\section*{When cooling can raise the total dark count rate}

A single-photon avalanche diode produces primary dark counts at the rate $D$. Each avalanche, whether primary or not, can leave a carrier in a trap, and the later release of that carrier can start an afterpulse. Cooling lowers $D$ and lengthens the trap lifetime $\tau$. The question is which change decides the total rate $R$.

\subsection*{The model and its premises}

The two thermally activated quantities are written with $\beta=1/(k_{\mathrm B}T)$, so cooling means increasing $\beta$. With reference values $D_1$ and $\tau_1$ at $\beta_1$,
\begin{equation}
D=D_1e^{-E_a(\beta-\beta_1)},\qquad
\tau=\tau_1e^{E_t(\beta-\beta_1)},\qquad E_a,E_t>0 .
\label{eq:arr}
\end{equation}

An avalanche leaves at most one trapped carrier. Let $p_0$ be the probability that a carrier is captured and would trigger an avalanche if released with the bias restored. It does not depend on temperature, and $0<p_0<1$. The release time is exponentially distributed with mean $\tau$. A carrier released during the hold-off time $t_h$ is lost without a count, so the afterpulse probability is
\begin{equation}
p=p_0e^{-x},\qquad x=\frac{t_h}{\tau}.
\label{eq:p}
\end{equation}

\textbf{Predict:} how many counts does one primary avalanche produce on average, itself included?

It produces $p$ direct afterpulses on average, these produce $p^2$, and so on. The geometric series sums to $1/(1-p)$. At leading order in the small product $R(t_h+\tau)$, different chains do not overlap and no counts are lost to the hold-off, so
\begin{equation}
R=D\,(1+p+p^2+\cdots)=\frac{D}{1-p}.
\label{eq:R}
\end{equation}

The setting is a model single-photon avalanche diode with assumed activation energies $E_a=$ 0.08 eV and $E_t=$ 0.12 eV. It is cooled from $T_1=$ 250 K to $T_2=$ 200 K at a hold-off of 1000 ns. Further assumed parameters are $p_0=$ 0.5, and, at $T_1$, $\tau_1=$ 1000 ns and $D_1=$ 100 s$^{-1}$. All numerical results below belong to this model or to the variant stated later.

\subsection*{A wrong attempt}

\textbf{The argument in this subsection is wrong, and so is its answer.}

Cooling lengthens the trap lifetime from 1000 ns to 4030 ns. More carriers therefore outlast the hold-off, and the afterpulse probability rises from 0.184 to 0.390. Each primary avalanche now brings a longer chain of counts. Since the afterpulse probability rises, the total rate must rise with it:
\begin{equation}
R_2^{\mathrm{wrong}}=R_1\,\frac{1-p_1}{1-p_2}>R_1 .
\label{eq:wrong}
\end{equation}
The total at $T_1$ is 123 s$^{-1}$, so the attempt answers that cooling raises it to 164 s$^{-1}$.

\subsection*{The symptom}

\textbf{Predict:} what does equation (\ref{eq:wrong}) say about a diode without traps?

Put $p_0=0$. Then $p_1=p_2=0$, and equation (\ref{eq:wrong}) gives $R_2^{\mathrm{wrong}}=R_1$: cooling would leave the total unchanged. But without traps all counts are primary, and equation (\ref{eq:arr}) makes their rate fall on cooling. The attempt contradicts its own model in the simplest case.

The same contradiction appears with traps present. By equation (\ref{eq:R}), a fraction $1-p$ of all counts is primary. Applied to the wrong answer, this gives
\begin{equation}
(1-p_2)R_2^{\mathrm{wrong}}=(1-p_1)R_1=D_1 ,
\end{equation}
which is the primary rate of the warm diode, 100 s$^{-1}$. The cold diode has a primary rate of 39.5 s$^{-1}$.

\subsection*{The faulty line}

The faulty line is ``Since the afterpulse probability rises, the total rate must rise with it'', which equation (\ref{eq:wrong}) puts into symbols. The statements before it are correct: $\tau$, $p$ and the mean chain length $1/(1-p)$ all rise. The total is the chain length times the rate at which chains start, and the second factor falls. A rise of one factor does not fix the direction of the product.

\subsection*{The mended derivation}

Both factors have to be followed together. Take the logarithm of equation (\ref{eq:R}):
\begin{equation}
\ln R=\ln D-\ln(1-p).
\end{equation}

\textbf{Predict:} which sign does each term contribute to the slope with respect to $\beta$?

The first term contributes $-E_a$. For the second, equation (\ref{eq:arr}) gives $dx/d\beta=-E_t x$, and equation (\ref{eq:p}) then gives
\begin{equation}
\frac{dp}{d\beta}=-p\,\frac{dx}{d\beta}=E_t\,x\,p>0 .
\end{equation}
Hence
\begin{equation}
\frac{d\ln R}{d\beta}=-E_a+E_t\,g(x),\qquad
g(x)=\frac{xp}{1-p}=\frac{x\,p_0}{e^x-p_0}.
\label{eq:slope}
\end{equation}
Cooling raises the total where $g(x)>E_a/E_t$ and lowers it where $g(x)<E_a/E_t$. A turning point requires
\begin{equation}
\frac{E_a}{E_t}=\frac{t_h}{\tau}\,\frac{p}{1-p}.
\label{eq:turn}
\end{equation}

\textbf{Predict:} can the right-hand side reach 1?

For $x>0$ and $0<p_0<1$, the inequalities $e^x/p_0>e^x$ and $e^x-1>x$ give
\begin{equation}
g(x)=\frac{x}{e^x/p_0-1}<\frac{x}{e^x-1}<1 .
\end{equation}
It cannot. Therefore the low-rate total falls on cooling whenever $E_a\ge E_t$.

\subsection*{Is $E_a<E_t$ enough for a rise?}

The model diode has $E_a/E_t=$ 0.667, so the last result does not settle its case. The largest value of $g$ does. Differentiation gives
\begin{equation}
g'(x)=\frac{p_0\left[e^x(1-x)-p_0\right]}{(e^x-p_0)^2}.
\end{equation}
The function $e^x(1-x)$ has the derivative $-xe^x$, so it decreases for $x>0$, from 1 at $x=0$ to 0 at $x=1$. It equals $p_0$ at one point $x_*$ between 0 and 1, where $g$ has its maximum. Inserting $e^{x_*}=p_0/(1-x_*)$ into $g$ gives
\begin{equation}
g(x_*)=1-x_*,\qquad e^{x_*}(1-x_*)=p_0 .
\label{eq:max}
\end{equation}

Write $r=E_a/E_t$. A rise requires $r<1-x_*$, that is, $x_*<1-r$. Because $e^x(1-x)$ decreases, this is equivalent for $r<1$ to
\begin{equation}
p_0>p_c,\qquad p_c=r\,e^{1-r}.
\label{eq:pc}
\end{equation}
When this holds, the hold-off $t_h=x_*\tau(T)$ makes the total rise on cooling through the chosen temperature $T$, provided $R(t_h+\tau)$ is small there. When $p_0<p_c$, no hold-off does so at any temperature where $R(t_h+\tau)$ is small.

\textbf{Predict:} on which side of the threshold does the model diode lie?

The threshold is $p_c=$ 0.930, while the assumed $p_0$ is 0.5. The largest value of $g$ is 0.232, below the required 0.667. Wherever $R(t_h+\tau)$ is small, the total falls on cooling, although $E_a<E_t$ and although the afterpulse probability rises.

\subsection*{The size of the error}

With both factors included, the ratio of the totals is
\begin{equation}
\frac{R_2}{R_1}=e^{-E_a(\beta_2-\beta_1)}\,\frac{1-p_1}{1-p_2}.
\label{eq:ratio}
\end{equation}

\begin{center}
\begin{tabular}{lcc}
Quantity & at $T_1$ & at $T_2$\\ \hline
Trap lifetime $\tau$ (ns) & 1000 & 4030\\
Afterpulse probability $p$ & 0.184 & 0.390\\
Primary rate $D$ (s$^{-1}$) & 100 & 39.5\\
Total rate $R$ (s$^{-1}$) & 123 & 64.8\\
Product $R(t_h+\tau)$ (\%) & 0.0245 & 0.0326\\
\end{tabular}
\end{center}

The mean chain length grows by a factor of 1.34, but the rate of chains is multiplied by 0.395. The total is multiplied by 0.529. The attempt predicted 164 s$^{-1}$ where the model gives 64.8 s$^{-1}$. It is too high by 99.1 s$^{-1}$, or by a factor of 2.53, and it has the wrong direction of change. The factor is
\begin{equation}
\frac{R_2^{\mathrm{wrong}}}{R_2}=\frac{D_1}{D_2}=e^{E_a(\beta_2-\beta_1)},
\end{equation}
the change in the primary rate that the faulty line left out.

\subsection*{A variant in which cooling does raise the total}

Keep all parameters except the trap factor, and assume $p_0=$ 0.98. This exceeds $p_c$, so $g(x)=r$ has two solutions, one on each side of the maximum: $x_-=$ 0.0447 and $x_+=$ 0.691. Equation (\ref{eq:arr}) converts each into a temperature,
\begin{equation}
\frac1T=\frac1{T_1}-\frac{k_{\mathrm B}}{E_t}\ln\frac{x}{x_1},\qquad x_1=\frac{t_h}{\tau_1}.
\end{equation}
The results are 234 K for $x_+$ and 160 K for $x_-$.

\textbf{Predict:} in what order do falling and rising totals appear as this diode is cooled from $T_1$?

Cooling lowers $x$. At first $x>x_+$, so $g<r$ and the total falls. It reaches a local minimum of 154 s$^{-1}$ at 234 K. Between the two temperatures $g>r$, and the total rises to a local maximum of 200 s$^{-1}$ at 160 K. On further cooling $g<r$ again, and the total falls as long as $R(t_h+\tau)$ is small.

At which temperatures does cooling raise the total rate? The plot shows $R$ from equation (\ref{eq:R}) against $T$ for the two trap factors, with $t_h=$ 1000 ns, $E_a=$ 0.08 eV, $E_t=$ 0.12 eV and the same reference values $\tau_1=$ 1000 ns and $D_1=$ 100 s$^{-1}$ at $T_1=$ 250 K. For $p_0=$ 0.98 the total rises on cooling only between the two marked temperatures, while for $p_0=$ 0.5 it falls on cooling over the whole range shown.

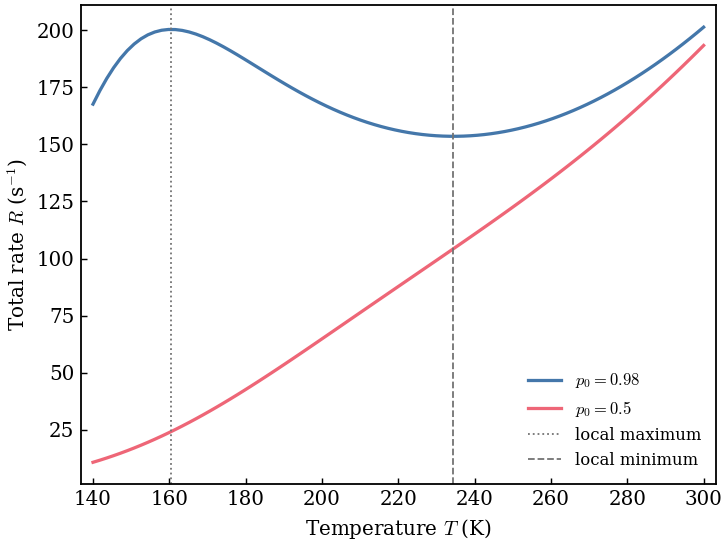

The afterpulse probability rises throughout this sequence, while the total changes direction twice. The direction follows from comparing $E_t\,xp/(1-p)$ with $E_a$.